## Appendix: Response of shot-noise edge roughness to density, contrast, blur and pitch

### Model and optimum

An EUV interference exposure deposits absorption events in a resist film, treated as a plane. The events form a Poisson process of areal density

$$n(x)=N\,[1+C\cos kx],\qquad k=2\pi/p,$$

with pitch $p$, mean density $N$ and contrast $0<C\le 1$. Each event adds the same normalized kernel $G(r)=e^{-r^2/2s^2}/(2\pi s^2)$ to a latent image $A$. The blur $s$ is thus a standard deviation along one axis, and it adds no randomness of its own. Edges lie where $A$ crosses a threshold set to the mean level $N$. The roughness $\sigma_x$ is one standard deviation of the position of a single edge.

By Campbell's theorem, the mean and variance of $A$ are the convolutions of $n$ with $G$ and with $G^2$. With $u=ks$,

$$\langle A\rangle=N\left[1+Ce^{-u^2/2}\cos kx\right],\qquad \operatorname{Var}A=\frac{N}{4\pi s^2}\left[1+Ce^{-u^2/4}\cos kx\right].\tag{1}$$

At a nominal edge $\cos kx=0$, so the rms noise is $\sqrt{N/4\pi}/s$ and the mean slope has magnitude $NCk\,e^{-u^2/2}$. We linearize by taking the slope and the fluctuation as constant over the edge displacement, on the premises $k\sigma_x\ll1$ and $\sigma_x\ll s$. The roughness is then noise divided by slope:

$$\sigma_x=\frac{e^{u^2/2}}{Cu\sqrt{4\pi N}}.\tag{2}$$

The derivative $\partial\ln\sigma_x/\partial\ln u=u^2-1$ passes from negative to positive at $u=1$. The optimum blur and the minimum roughness are therefore

$$s_*=\frac{p}{2\pi},\qquad \sigma_*=\frac1C\sqrt{\frac{e}{4\pi N}}.\tag{3}$$

At fixed $N$ and $C$, the minimum is independent of pitch.

### Question

A reference grating has a pitch of 24 nm, a contrast of 0.95 and an assumed model density of 10 events per nm². Its blur is set to the optimum, 3.82 nm, which gives the model a roughness $\sigma_0$ of 0.155 nm. In which direction, and by how much, does the roughness move if

- (a) the density is doubled, with the threshold following the mean level;
- (b) the contrast falls by one fifth, to 0.76;
- (c, d) the blur is halved or doubled;
- (e, f) the pitch becomes 16 nm or 36 nm at unchanged blur;
- (g) the pitch becomes 16 nm and the blur is optimized again?

### Prediction by reasoning

**Density and contrast.** Neither enters $u$, so the blur stays optimal. In (a) the slope doubles while the noise grows by $\sqrt2$, and the roughness falls by the factor $1/\sqrt2$. In (b) the noise at the edge is unchanged and the slope falls to $4/5$ of its value, so the roughness rises by the factor $5/4$.

**Blur.** Less blur averages over fewer events, and more blur erases modulation. Since the reference sits at the minimum, both changes raise the roughness. With $\delta=\ln u$, Eqs. (2) and (3) give

$$\ln\frac{\sigma_x}{\sigma_*}=\frac{e^{2\delta}-1}{2}-\delta=\delta^2+O(\delta^3).\tag{4}$$

The response has no linear term, and its size is estimated by the factor $e^{\delta^2}$, which is 1.62 for $\delta=\pm\ln2$. The Taylor remainder in Eq. (4) has the sign of $\delta$. The estimate is consequently an upper bound for (c) and a lower bound for (d): too much blur costs more than too little by the same factor.

**Pitch.** At fixed blur the noise is unchanged, while the slope, proportional to $ke^{-k^2s^2/2}$, is largest at the reference pitch. A finer grating loses modulation to the blur, and a coarser one spreads its modulation over a longer distance. Both are rougher. Here $\delta=\pm\ln(3/2)$, and the estimate 1.18 is a lower bound for (e) and an upper bound for (f). In (g) the blur scales with the pitch, so noise and slope both grow by $3/2$ and the roughness is unchanged.

### Calculation

Evaluating Eq. (2) for each case gives the following values.

| Case | $u$ | Predicted $\sigma_x/\sigma_0$ | Calculated $\sigma_x/\sigma_0$ | $\sigma_x$ (nm) |
|---|---|---|---|---|
| (a) density doubled | 1 | $1/\sqrt2$ | 0.71 | 0.109 |
| (b) contrast lowered | 1 | 5/4 | 1.25 | 0.194 |
| (c) blur halved | 1/2 | between 1 and 1.62 | 1.37 | 0.213 |
| (d) blur doubled | 2 | above 1.62 | 2.24 | 0.347 |
| (e) pitch 16 nm | 3/2 | above 1.18 | 1.25 | 0.193 |
| (f) pitch 36 nm | 2/3 | between 1 and 1.18 | 1.14 | 0.176 |
| (g) pitch 16 nm, blur 2.55 nm | 1 | 1 | 1.00 | 0.155 |

Over these cases the linearization parameters $k\sigma_x$ and $\sigma_x/s$ reach at most 0.091 and 0.11, respectively.

Because $\sigma_x\propto N^{-1/2}$, undoing an increase by exposure requires a density factor equal to the square of the roughness ratio: 5.02 in (d) and 1.55 in (e). Reducing the blur as in (g) removes the increase of (e) with no additional events, although the roughness as a fraction of the pitch is then $3/2$ times its reference value.

Solving Eq. (4) for a ratio of 1.1 gives the tolerance around the optimum. At the reference pitch, the roughness stays within that factor of $\sigma_0$ for blurs from 2.71 to 5.05 nm. At the reference blur, it does so for pitches from 18.1 to 33.9 nm.

The blur cases (c, d) and the pitch cases (e, f) fall on one curve, which has its minimum at $u=1$ and climbs more steeply toward large $u$ than toward small $u$. The figure shows this ratio $\sigma_x/\sigma_0$ from Eq. (2) against $u$ on a logarithmic axis, at the reference density and contrast, with a horizontal line at the tolerance ratio of 1.1. The symmetric estimate $e^{\delta^2}$ matches the curve near the optimum, but lies above it for $u<1$ and below it for $u>1$.

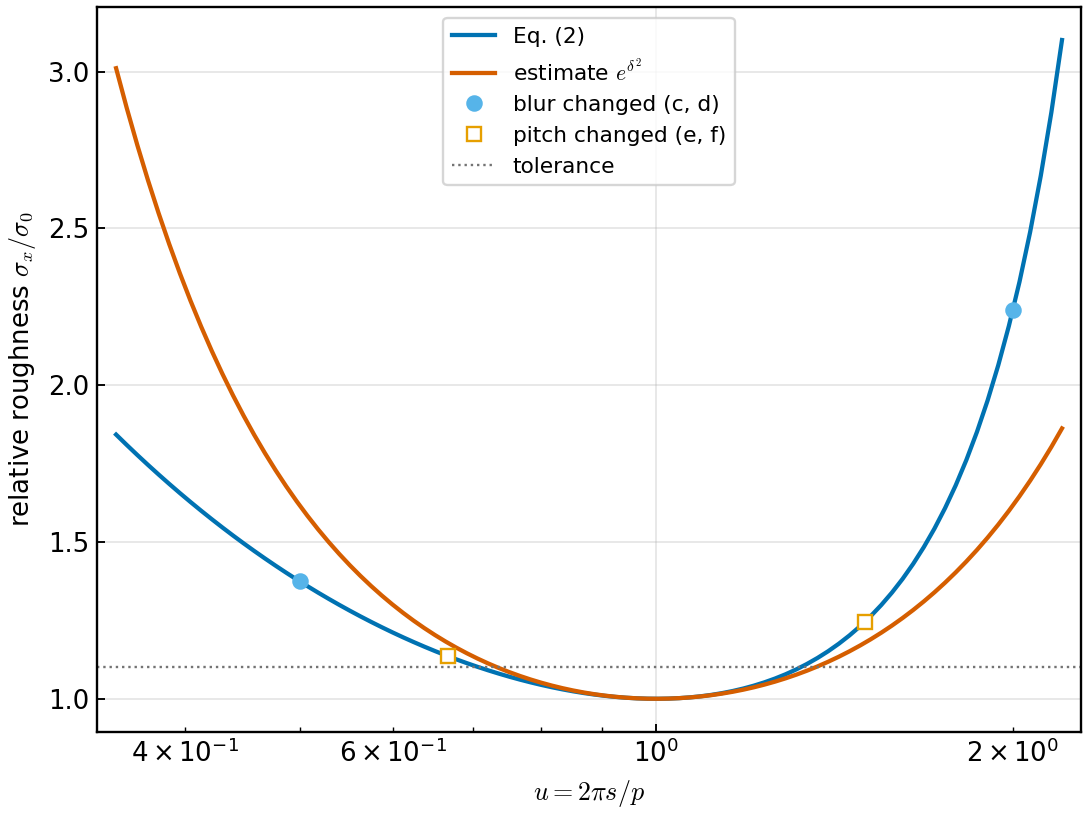

